# How the left–right Coulomb hole of a donor pair responds to spacing, host and field

## The question

Two donors at fixed positions A and B, a distance $d$ apart, bind two electrons in a spin singlet. The host is a model semiconductor with one isotropic parabolic band and a uniform permittivity, and each donor is a point charge $+e$. We assume an effective mass $m^*$ of 0.3 electron masses and a relative permittivity $\varepsilon$ of 12, so the numbers below belong to this model. The baseline has a spacing of 16 nm and no applied field.

Two descriptions are compared in the same orbital basis. The **restricted determinant** puts both electrons, with opposite spins, into one spatial orbital, so their positions are statistically independent. The **correlated state** is the ground state found by diagonalising the Hamiltonian in that basis.

Let $\Delta V$ be the mean electron–electron repulsion of the correlated state minus that of the determinant. A change *deepens* the hole if it makes $\Delta V$ more negative, and *weakens* it if it moves $\Delta V$ towards zero. Predict the sign and size of the shift in $\Delta V$ for each of these changes from the baseline:

1. The spacing is doubled.
2. The spacing is halved.
3. The permittivity is raised by one quarter.
4. The effective mass is raised by one quarter.
5. A field of 0.8 mV/nm is applied along the pair axis.
6. That field is 2.4 mV/nm instead.

## Units, basis and integrals

With the Bohr radius $a_0$ and the hartree $E_h$, the units of length and energy are

$$a^*=a_0\,\varepsilon\,\frac{m_e}{m^*},\qquad E^*=\frac{E_h}{\varepsilon^2}\,\frac{m^*}{m_e}.$$

At the baseline they are 2.12 nm and 56.7 meV, and the reduced spacing $R=d/a^*$ is 7.56. Omitting the constant repulsion between the donors, the Hamiltonian is

$$H=h(1)+h(2)+\frac1{r_{12}},\qquad h=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B}.$$

The basis has one 1s orbital per donor, $a=\sqrt{z^3/\pi}\,e^{-zr_A}$ and $b=\sqrt{z^3/\pi}\,e^{-zr_B}$. Both states use the same exponent $z$. The numerical results take $z=1$, which minimises the energy $z^2/2-z$ of an isolated donor.

With $w=zR$, the overlap and the one-electron elements are

$$S=e^{-w}\left(1+w+\tfrac13w^2\right),$$

$$h_{aa}=\frac{z^2}{2}-z-\frac{1-(1+w)e^{-2w}}{R},\qquad h_{ab}=-\frac{z^2}{2}S+z(z-2)(1+w)e^{-w}.$$

Write $(ij|kl)$ for the Coulomb repulsion between the distributions $ij$ and $kl$. The four distinct integrals are

$$U=(aa|aa)=\frac{5z}{8},$$

$$J=(aa|bb)=\frac1R\left[1-e^{-2w}\left(1+\tfrac{11}{8}w+\tfrac34w^2+\tfrac16w^3\right)\right],$$

$$L=(aa|ab)=z\left[we^{-w}+\left(\tfrac18+\tfrac{5}{16w}\right)\left(e^{-w}-e^{-3w}\right)\right],$$

and Sugiura's exchange integral,

$$\begin{aligned}X=(ab|ab)={}&\frac z5\,e^{-2w}\left(\tfrac{25}{8}-\tfrac{23}{4}w-3w^2-\tfrac13w^3\right)\\&+\frac{6z}{5w}\left[S^2(\gamma+\ln w)+\bar S^2\,\mathrm{Ei}(-4w)-2S\bar S\,\mathrm{Ei}(-2w)\right].\end{aligned}$$

Here $\bar S=e^{w}(1-w+w^2/3)$, $\gamma$ is Euler's constant and $\mathrm{Ei}$ is the exponential integral. The quantities $S$, $h_{ab}$, $L$, $X$ and $J-1/R$ decay exponentially with $w$. The **stretched limit** drops them and keeps powers of $1/R$.

## The two states at zero field

The even and odd orbitals are

$$g=\frac{a+b}{\sqrt{2(1+S)}},\qquad u=\frac{a-b}{\sqrt{2(1-S)}}.$$

Their one-electron energies differ by $\eta=h_{uu}-h_{gg}=2(Sh_{aa}-h_{ab})/(1-S^2)$. Expanding the orbital products gives

$$J_g=(gg|gg)=\frac{U+J+2(X+2L)}{2(1+S)^2},\qquad J_u=(uu|uu)=\frac{U+J+2(X-2L)}{2(1-S)^2},$$

$$K=(gu|gu)=\frac{U-J}{2(1-S^2)},\qquad J_{gu}=(gg|uu)=\frac{U+J-2X}{2(1-S^2)}.$$

In a two-electron function, a product such as $gu$ means $g(\mathbf r_1)u(\mathbf r_2)$. The spatial part of the restricted determinant is $gg$. Inversion through the midpoint decouples the odd singlet $(gu+ug)/\sqrt2$ from the even products $gg$ and $uu$. These two differ in energy by $D=2\eta+J_u-J_g$ and are coupled by $K$. The lower even state is

$$\Psi=\cos\theta\;gg-\sin\theta\;uu,\qquad \sin2\theta=\frac{K}{\sqrt{(D/2)^2+K^2}},\quad\cos2\theta=\frac{D/2}{\sqrt{(D/2)^2+K^2}}.$$

Subtracting the determinant's repulsion $J_g$ from that of $\Psi$ leaves

$$\Delta V=(J_u-J_g)\sin^2\theta-K\sin2\theta.\tag{1}$$

Define the **ionic weight** $W$ as the probability that both electrons occupy the same one of the orthonormal site orbitals $(g\pm u)/\sqrt2$. Each doubly occupied site has the amplitude $(\cos\theta-\sin\theta)/2$, so

$$W=\tfrac12(1-\sin2\theta).$$

The determinant corresponds to $\theta=0$ and has $W=1/2$ at any spacing.

## The hole in the stretched limit

In the stretched limit $D\to0$, while $K\to(U-1/R)/2$ stays positive for $R>1/U$. Hence $\theta\to\pi/4$, $W\to0$ and $\Psi\to(ab+ba)/\sqrt2$: each donor holds one electron. Both states then have the same electron density, $\rho=a^2+b^2$, and their difference lies in the pair density.

Normalise the pair density $P(\mathbf r_1,\mathbf r_2)$, the square of the spatial wavefunction, to one pair. Its value at $\mathbf r_1=\mathbf r_2$ is the **on-top density**. The determinant has $\rho=2g^2$, so its on-top density is $g^4=\rho^2/4$ at any spacing, with a volume integral that tends to $z^3/(16\pi)$. The limiting correlated state has the on-top density $2a^2b^2$, whose integral tends to zero.

Let $I(s)$ be the probability density of the electron–electron distance $s$. The **Coulomb hole** $\Delta I(s)$ is $I(s)$ of the correlated state minus $I(s)$ of the determinant. For two electrons on one donor, the separation vector is distributed as the autocorrelation of $a^2$,

$$C(s)=\frac{z^3}{8\pi}\,e^{-2zs}\left(1+2zs+\tfrac43z^2s^2\right).$$

The same-site distance distribution is therefore $I_{aa}=4\pi s^2C(s)$, with mean square $6/z^2$ and mean inverse distance $U$. For one electron on each donor, the same distribution is displaced by the vector joining the donors. The resulting $I_{ab}$ has mean square $R^2+6/z^2$ and mean inverse distance $J$.

The stretched determinant is an equal mixture of $I_{aa}$ and $I_{ab}$, and the stretched correlated state has $I_{ab}$. Thus

$$\Delta I(s)\to\tfrac12\left[I_{ab}(s)-I_{aa}(s)\right].$$

**The hole moves half a pair from distances of the order of the orbital radius to distances near $R$.** Weighting it by $1/s$, integrating and putting $J\to1/R$ gives

$$\Delta V\to\Delta V_\infty=-\frac{5z}{16}+\frac1{2R}.\tag{2}$$

Since $\eta\to0$, the one-electron energies of the two states agree, and (2) is also the difference between their total energies.

## Predictions by reasoning

In physical units, with $z=1$, equation (2) reads

$$\Delta V_\infty=-V_0+V_1,\qquad V_0=\frac5{16}E^*\propto\frac{m^*}{\varepsilon^2},\qquad V_1=\frac{e^2}{8\pi\varepsilon_0\varepsilon d}.$$

$V_0$ is the repulsion saved by removing half a pair from the same site, and $V_1$ is the repulsion paid for placing it across the bond. At the baseline $V_0$ is 17.72 meV and $V_1$ is 3.75 meV, so $\Delta V_\infty$ is -13.97 meV.

**1. Doubled spacing.** The saving is unchanged and the payment is halved. Moving the donors apart therefore deepens the hole, with a shift of $-V_1/2$, or -1.87 meV.

**2. Halved spacing.** The payment doubles, so the hole weakens by $V_1$, or 3.75 meV. The growing overlap also raises $D$, which lowers $\theta$ and restores ionic weight. Less than half a pair is then moved, so we expect the calculated shift to exceed $V_1$.

**3. Higher permittivity.** Screening weakens the interaction and enlarges the orbitals, so $V_0$ is multiplied by $(4/5)^2$. The payment involves the fixed distance $d$ and is multiplied by $4/5$. The hole weakens by $9V_0/25-V_1/5$, or 5.63 meV.

**4. Higher mass.** The orbitals contract and $V_0$ grows by one quarter, while $V_1$ does not contain the mass. The hole deepens, with a shift of $-V_0/4$, or -4.43 meV.

**5. The weaker field.** A field $\mathcal E$ lowers site A relative to site B by $\delta=e\mathcal Ed/E^*$. We keep the basis fixed, which excludes distortion of the 1s orbitals and escape of an electron. In the stretched limit, up to a common constant, the energies are $U-\delta$ for both electrons on A, $1/R$ for one on each donor, and $U+\delta$ for both on B. The correlated state keeps one electron on each donor until $\delta$ reaches

$$\delta_c=U-\frac1R,$$

which corresponds to a field of 1.75 mV/nm.

The determinant instead polarises continuously. An orbital that puts $1+x$ electrons on A and $1-x$ on B has the ionic weight $(1+x^2)/2$ and the energy

$$\frac1R+\frac{\delta_c}{2}(1+x^2)-\delta x.$$

Below the threshold the minimum lies at $x=\delta/\delta_c$. The hole must now move $(1+x^2)/2$ of a pair, so

$$\Delta V\to(1+x^2)\,\Delta V_\infty\qquad(0\le\delta<\delta_c).\tag{3}$$

The weaker field gives an $x$ of 0.458. It deepens the hole, with a shift of $x^2\Delta V_\infty$, or -2.93 meV.

**6. The stronger field.** This field exceeds the threshold. The correlated state becomes $aa$, and the determinant reaches $x=1$, which is the same state. The hole vanishes in this basis, so the shift is $-\Delta V_\infty$, or 13.97 meV.

## Calculation with overlap retained

The first four changes follow from equation (1), with $R$ and $E^*$ recomputed for each case.

For changes 5 and 6, add $\delta\,\xi/R$ to $h$, where $\xi$ is the axial coordinate measured from the midpoint towards B. This term couples $g$ and $u$ through $f=-\delta/(2\sqrt{1-S^2})$. In the basis $gg$, $(gu+ug)/\sqrt2$, $uu$, with energies measured from $2h_{gg}$,

$$H=\begin{pmatrix}0&\sqrt2f&0\\\sqrt2f&\eta&\sqrt2f\\0&\sqrt2f&2\eta\end{pmatrix}+V,\qquad V=\begin{pmatrix}J_g&0&K\\0&J_{gu}+K&0\\K&0&J_u\end{pmatrix}.$$

The correlated state is the lowest normalised eigenvector $(c_0,c_1,c_2)$. The determinant built from the real orbital $g\cos\beta+u\sin\beta$ is the vector $(\cos^2\beta,\ \sqrt2\sin\beta\cos\beta,\ \sin^2\beta)$, with $\beta$ chosen to minimise its energy. Then $\Delta V$ is the difference between the two expectation values of $V$. For either vector, projection onto the site orbitals gives

$$W=1-\tfrac12(c_0-c_2)^2,\qquad x=\sqrt2\,c_1(c_0+c_2).$$

At the baseline the overlap is 0.0144, the correlated state has an ionic weight of 2.6 × 10⁻⁴, and equation (1) gives a $\Delta V$ of -13.81 meV. The calculated shifts are measured from this value.

| Change | $R$ | Predicted shift (meV) | Calculated shift (meV) | $W$ of the correlated state |
|---|---|---|---|---|
| 1. Spacing doubled | 15.1 | -1.87 | -2.03 | 6.7 × 10⁻¹⁰ |
| 2. Spacing halved | 3.78 | 3.75 | 4.99 | 0.078 |
| 3. Permittivity raised | 6.05 | 5.63 | 5.71 | 0.0029 |
| 4. Mass raised | 9.45 | -4.43 | -4.53 | 1.2 × 10⁻⁵ |
| 5. Weaker field | 7.56 | -2.93 | -2.84 | 5.1 × 10⁻⁴ |
| 6. Stronger field | 7.56 | 13.97 | 13.81 | 0.999 |

## Reading the results

All six predicted signs are confirmed. For every change except the halved spacing, the calculated shift is within a tenth of the predicted one. The discrepancy for the doubled spacing comes from the baseline: there, equation (1) lies 0.16 meV above equation (2), and doubling the spacing removes more than nine tenths of this offset.

At the halved spacing the overlap is 0.218, and the premise of the stretched limit no longer holds. Correlation lowers the ionic weight by 0.42 instead of one half. The shift is 1.33 times the prediction, larger as the reasoning anticipated.

The weaker field deepens the hole through its effect on the determinant. The determinant transfers 0.45 of an electron from B to A, whereas the correlated state transfers 3.8 × 10⁻⁴, less than a hundredth as much. The determinant already contains both ionic configurations and can shift weight between them at an energy cost quadratic in $x$. The correlated state has to pay the finite energy $\delta_c$ to form an ionic configuration. The stronger field supplies that energy, both descriptions place the pair on donor A, and the magnitude of $\Delta V$ falls below a hundredth of its baseline value.

How does the hole pass from deepening to vanishing as the field grows? The plot shows $\Delta V$ against the axial field at the baseline mass, permittivity and spacing of 16 nm, both with overlap retained and in the stretched limit. In that limit $\Delta V$ follows equation (3) down to $2\Delta V_\infty$, or -27.9 meV, and jumps to zero at the threshold of 1.75 mV/nm; the calculation with overlap turns before reaching that depth and rounds the jump into a steep rise.

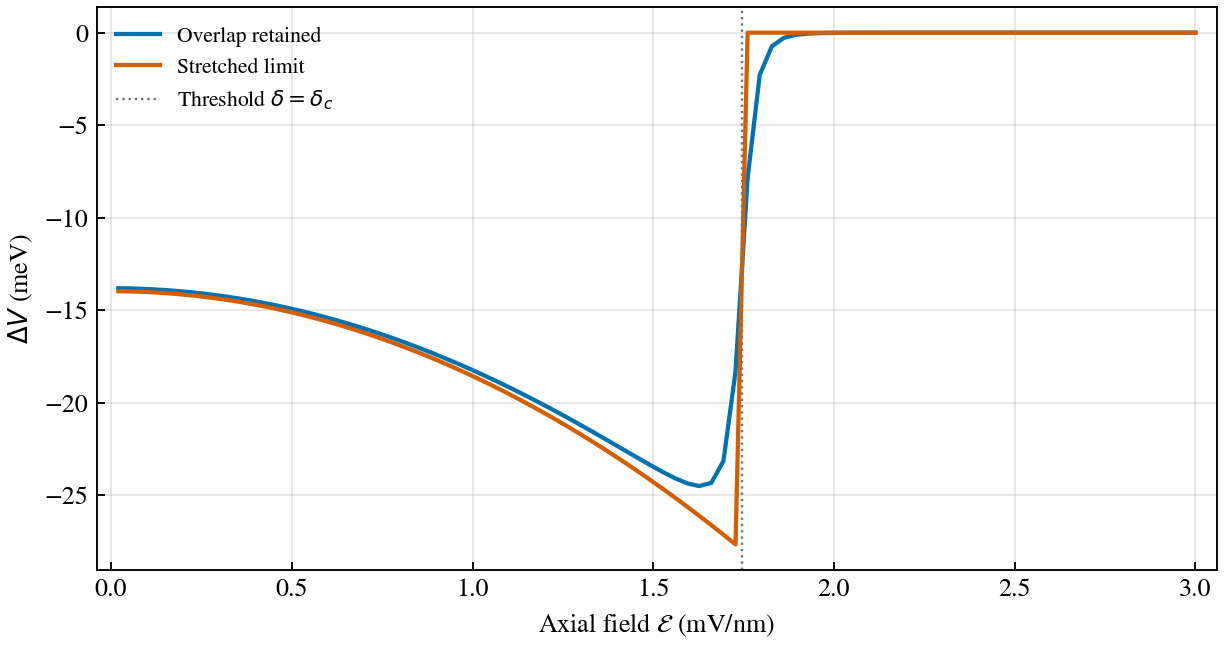

